\section*{Wavelength-free spot splitting on a vicinal surface}

\subsection*{Statement}

A vicinal surface is a regular staircase of terraces, miscut by a small angle $\alpha$ from the terrace plane. An electron beam runs along the staircase, perpendicular to the step edges, and meets the terraces at the glancing angle $\theta$. Let $\theta$ satisfy the $n$-th out-of-phase condition, with $n=0,1,2,\dots$,
\begin{equation}
2d\sin\theta=\left(n+\tfrac12\right)\lambda ,
\label{eq:anti}
\end{equation}
where $d$ is the step height and $\lambda$ the electron wavelength in vacuum. The specular beam then splits into two beams whose exit angles differ by
\begin{equation}
\boxed{\;\Delta\simeq\frac{4\alpha}{2n+1}\qquad(\alpha\ll\theta)\;}
\label{eq:main}
\end{equation}
Neither the electron energy nor the step height appears in this leading term. For a beam travelling down the staircase, the expansion at fixed $\theta$ and $n$ is
\begin{equation}
\Delta_{\downarrow}=\frac{4\alpha}{2n+1}\left(1-\alpha\cot\theta\right)+O(\alpha^3),
\label{eq:second}
\end{equation}
and for a beam travelling up the staircase the sign of the term $\alpha\cot\theta$ is reversed. Angles in expansions are in radians. Equation \eqref{eq:main} is homogeneous in the angles and holds equally in degrees.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The staircase has $N$ equal terraces of length $L$, separated by equal steps of height $d$, with straight edges. Hence $\tan\alpha=d/L$. The number $N$ is taken to be large.
\item The incident wave is plane and the scattering is elastic, so both wavevectors have length $k=2\pi/\lambda$ in vacuum. The detected beams lie in the plane of incidence.
\item Each terrace scatters as a uniform strip, and all terraces scatter alike. Shadowing and multiple scattering are left out.
\item The glancing angle $\theta$ and the exit angle $\beta$ are measured from the terrace plane, with $0<\theta<\pi/2$. The beams considered leave above the mean surface.
\end{enumerate}

The $x$ axis lies in the terrace plane and points along the horizontal component of the incident beam. The $z$ axis points out of the surface. The proof takes the downhill beam first.

\subsection*{Step 1: interference of the terraces}

The momentum transfer, divided by $\hbar$, is the outgoing minus the incoming wavevector:
\begin{equation}
Q_x=k(\cos\beta-\cos\theta),\qquad Q_z=k(\sin\beta+\sin\theta).
\label{eq:Q}
\end{equation}
Going downhill, each terrace is a copy of the preceding one displaced by $\mathbf R=(L,-d)$. Displacing a scatterer by $\mathbf R$ multiplies its amplitude by $e^{-i\mathbf Q\cdot\mathbf R}$. Neighbouring terraces therefore differ in phase by
\begin{equation}
\Phi=\mathbf Q\cdot\mathbf R=Q_xL-Q_zd .
\label{eq:phase}
\end{equation}
The sum over terraces is a geometric series, and the intensity is
\begin{equation}
I(\beta)\propto
\left[\frac{\sin(Q_xL/2)}{Q_xL/2}\right]^2
\frac{\sin^2(N\Phi/2)}{\sin^2(\Phi/2)} .
\label{eq:intensity}
\end{equation}
The first factor is the squared modulus of the strip amplitude $L^{-1}\int_0^L e^{-iQ_xx}\,dx$. The second factor has principal maxima of height $N^2$ where $\Phi$ is a multiple of $2\pi$. The nearest zeros lie at a phase distance $2\pi/N$, so the maxima become sharp as $N$ grows. Their positions are labelled by an integer $j$ through
\begin{equation}
\Phi=-2\pi j .
\label{eq:max}
\end{equation}

In the specular direction of the terraces, $\beta=\theta$, one has $Q_x=0$ and $\Phi=-2kd\sin\theta$. Condition \eqref{eq:anti} is equivalent to
\begin{equation}
kd\sin\theta=\frac{(2n+1)\pi}{2},
\label{eq:kd}
\end{equation}
so that $\Phi=-(2n+1)\pi$ there. Neighbouring terraces are in antiphase. The second factor of \eqref{eq:intensity} is then 0 for even $N$ and 1 for odd $N$, compared with $N^2$ at a principal maximum. The specular direction thus lies midway in phase between the orders $j=n$ and $j=n+1$.

\subsection*{Step 2: these two orders form the doublet}

At a principal maximum, \eqref{eq:phase} and \eqref{eq:max} give $Q_xL=Q_zd-2\pi j$. Let $\alpha\to0$ at fixed $\theta$, $d$ and $\lambda$. Then $L=d/\tan\alpha$ grows without bound. For a fixed order $j$ with $\beta$ near $\theta$, the product $Q_xL$ stays finite, hence $Q_x\to0$ and $\beta\to\theta$. Consequently $Q_zd\to(2n+1)\pi$, and
\begin{equation}
Q_xL\longrightarrow(2n+1-2j)\pi .
\label{eq:odd}
\end{equation}
The strip factor in \eqref{eq:intensity} tends to
\begin{equation}
\frac{4}{\pi^2(2n+1-2j)^2}.
\label{eq:weight}
\end{equation}
It is largest for $j=n$ and $j=n+1$, where it equals $4/\pi^2$. The next orders on either side, $j=n-1$ and $j=n+2$, have one ninth of this weight. In the limit the specular beam is therefore replaced by two equally strong beams, accompanied by weaker outer orders. The splitting $\Delta$ is the angular distance between the two strong beams.

\subsection*{Step 3: exit angles in closed form}

Inserting \eqref{eq:Q} and $L=d\cos\alpha/\sin\alpha$ into \eqref{eq:phase} gives
\begin{equation}
\Phi=\frac{kd}{\sin\alpha}
\left[\cos\beta\cos\alpha-\sin\beta\sin\alpha
-\cos\theta\cos\alpha-\sin\theta\sin\alpha\right].
\end{equation}
The addition theorems for the cosine reduce the bracket to two terms:
\begin{equation}
\Phi=\frac{kd}{\sin\alpha}\left[\cos(\beta+\alpha)-\cos(\theta-\alpha)\right].
\label{eq:grating}
\end{equation}
The angles $\beta+\alpha$ and $\theta-\alpha$ are the exit and glancing angles measured from the mean surface.

Equation \eqref{eq:max} now reads
\begin{equation}
\cos(\beta_j+\alpha)=\cos(\theta-\alpha)-\frac{2\pi j\sin\alpha}{kd}.
\end{equation}
The product $kd$ is eliminated with \eqref{eq:kd}, which gives $2\pi/(kd)=4\sin\theta/(2n+1)$. With the abbreviation $\varepsilon=4/(2n+1)$,
\begin{equation}
\cos(\beta_j+\alpha)=\cos(\theta-\alpha)-j\varepsilon\sin\alpha\sin\theta .
\label{eq:closed}
\end{equation}
No small-angle approximation has been made in this equation. Wavelength and step height enter it through $\theta$ alone. The right-hand side decreases as $j$ increases, so $\beta_j$ increases with $j$, and the downhill splitting is
\begin{equation}
\Delta_{\downarrow}=\beta_{n+1}-\beta_n .
\label{eq:split}
\end{equation}

\subsection*{Step 4: expansion for a small miscut}

Let $\gamma_j=\beta_j+\alpha$ and $u_j=j\varepsilon-1$. Expanding $\cos(\theta-\alpha)$ turns \eqref{eq:closed} into
\begin{equation}
\cos\gamma_j=\cos\theta\cos\alpha-u_j\sin\theta\sin\alpha .
\label{eq:gamma}
\end{equation}
At $\alpha=0$ the right-hand side is $\cos\theta$, which lies strictly between 0 and 1. The inverse cosine is analytic there, so $\gamma_j$ has a power series in $\alpha$:
\begin{equation}
\gamma_j=\theta+a_j\alpha+b_j\alpha^2+O(\alpha^3).
\end{equation}
To second order, the two sides of \eqref{eq:gamma} are
\begin{align}
\cos\gamma_j&=\cos\theta-(a_j\alpha+b_j\alpha^2)\sin\theta
-\tfrac12a_j^2\alpha^2\cos\theta+O(\alpha^3),\\
\cos\theta\cos\alpha-u_j\sin\theta\sin\alpha
&=\cos\theta-u_j\alpha\sin\theta-\tfrac12\alpha^2\cos\theta+O(\alpha^3).
\end{align}
Equal powers of $\alpha$ must have equal coefficients. The first and second powers give
\begin{equation}
a_j=u_j,\qquad b_j=\tfrac12\left(1-u_j^2\right)\cot\theta .
\label{eq:coeffs}
\end{equation}

For the two strong orders, $n\varepsilon=2-\varepsilon/2$ and $(n+1)\varepsilon=2+\varepsilon/2$. Hence
\begin{equation}
u_n=1-\frac{\varepsilon}{2},\qquad u_{n+1}=1+\frac{\varepsilon}{2}.
\label{eq:u}
\end{equation}
Since $\beta_j=\gamma_j-\alpha$, the exit angles to first order are
\begin{equation}
\beta_n\simeq\theta-\frac{2\alpha}{2n+1},\qquad
\beta_{n+1}\simeq\theta+\frac{2\alpha}{2n+1}.
\label{eq:pair}
\end{equation}
The pair lies symmetrically about the specular direction of the terraces, and its separation is \eqref{eq:main}.

The second-order part of the separation is
\begin{equation}
(b_{n+1}-b_n)\alpha^2
=-\tfrac12\left(u_{n+1}^2-u_n^2\right)\alpha^2\cot\theta
=-\varepsilon\alpha^2\cot\theta ,
\end{equation}
because $u_{n+1}^2-u_n^2=(u_{n+1}+u_n)(u_{n+1}-u_n)=2\varepsilon$. Adding it to $\varepsilon\alpha$ proves \eqref{eq:second}. Since $\tan\theta>\theta$ for $0<\theta<\pi/2$, the relative correction $\alpha\cot\theta$ is smaller than $\alpha/\theta$. This justifies the condition $\alpha\ll\theta$ in \eqref{eq:main}.

\subsection*{Why energy and step height cancel}

By \eqref{eq:anti}, $4/(2n+1)=\lambda/(d\sin\theta)$. The leading splitting can therefore also be written as
\begin{equation}
\Delta\simeq\frac{\lambda\alpha}{d\sin\theta}.
\label{eq:ratio}
\end{equation}
At a fixed glancing angle this expression depends on $\lambda/d$. At a fixed order $n$, however, the out-of-phase condition makes $\sin\theta$ proportional to the same ratio, and the ratio drops out. A change of electron energy thus leaves the leading splitting unchanged when the glancing angle is reset to the same order $n$. In the correction term of \eqref{eq:second}, $\lambda/d$ survives through $\cot\theta$.

\subsection*{The uphill beam}

For a beam travelling up the staircase, the displacement between neighbouring terraces is $(L,+d)$. Repeating Step 3 with maxima labelled by $\Phi=2\pi j$ gives
\begin{equation}
\cos(\beta_j-\alpha)=\cos(\theta+\alpha)+j\varepsilon\sin\alpha\sin\theta .
\label{eq:up}
\end{equation}
This is \eqref{eq:closed} with $\alpha$ replaced by $-\alpha$. The order $j=n$ now has the larger exit angle, and the positive splitting is
\begin{equation}
\Delta_{\uparrow}=\beta_n-\beta_{n+1}
=\frac{4\alpha}{2n+1}\left(1+\alpha\cot\theta\right)+O(\alpha^3).
\end{equation}
The second-order terms of the two beam directions cancel in the mean:
\begin{equation}
\frac{\Delta_{\downarrow}+\Delta_{\uparrow}}{2}
=\frac{4\alpha}{2n+1}+O(\alpha^3).
\label{eq:mean}
\end{equation}
Solving for the miscut gives
\begin{equation}
\alpha=\frac{2n+1}{8}\left(\Delta_{\downarrow}+\Delta_{\uparrow}\right)+O(\alpha^3).
\label{eq:invert}
\end{equation}

\subsection*{Numerical illustration: Si(111)}

A Si(111) surface is miscut by 0.2 degrees, and the beam is set to the out-of-phase condition $n=1$. Under the premises above, \eqref{eq:main} gives
\begin{equation}
\Delta\simeq\frac{4\alpha}{3}=0.267^\circ .
\end{equation}
This value requires neither an electron energy nor a step height.

The correction also requires the glancing angle $\theta$. To compute it, consider a model staircase with the same miscut, an assumed step height of 0.3 nm and an assumed electron kinetic energy $K$ of 15000 eV. The relativistic wavelength is
\begin{equation}
\lambda=\frac{hc}{\sqrt{K(K+2m_ec^2)}}=9.94\ \mathrm{pm},
\end{equation}
where $m_e$ is the electron mass. Condition \eqref{eq:anti} with $n=1$ then gives
\begin{equation}
\theta=\arcsin\frac{3\lambda}{4d}=1.42^\circ ,\qquad
\alpha\cot\theta=0.140 .
\end{equation}
Equations \eqref{eq:closed} and \eqref{eq:up} yield the following angles, in degrees.

\begin{center}
\begin{tabular}{lccc}
Beam direction & $\beta_1$ & $\beta_2$ & Splitting\\
\hline
Downhill & 1.303 & 1.537 & 0.234\\
Uphill & 1.570 & 1.258 & 0.313
\end{tabular}
\end{center}

The downhill splitting is smaller than the leading value and the uphill splitting is larger, as the signs of the second-order terms require. Their mean is 0.274 degrees, closer to the leading value than either splitting alone. Inserted into \eqref{eq:invert} without its remainder, the two splittings return a miscut of 0.205 degrees.

Step 4, the expansion for a small miscut, is illustrated by plotting the leading term against $\alpha$ together with the splittings from \eqref{eq:closed} and \eqref{eq:up} and their mean, with $n=1$ and the model's glancing angle $\theta=1.42^\circ$ held fixed. All four curves merge as $\alpha\to0$. With growing miscut the uphill splitting rises above the leading term and the downhill splitting falls below it, while their mean stays closer to it than either.

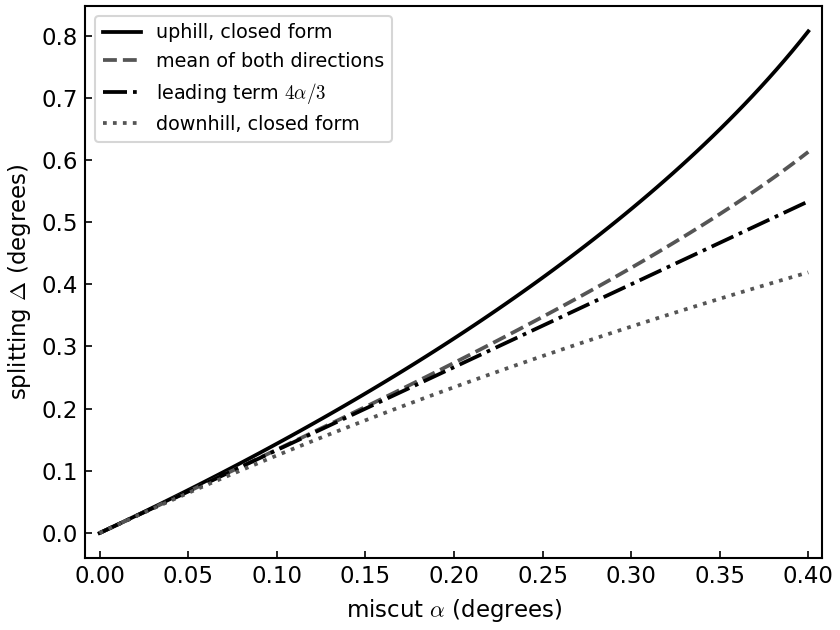

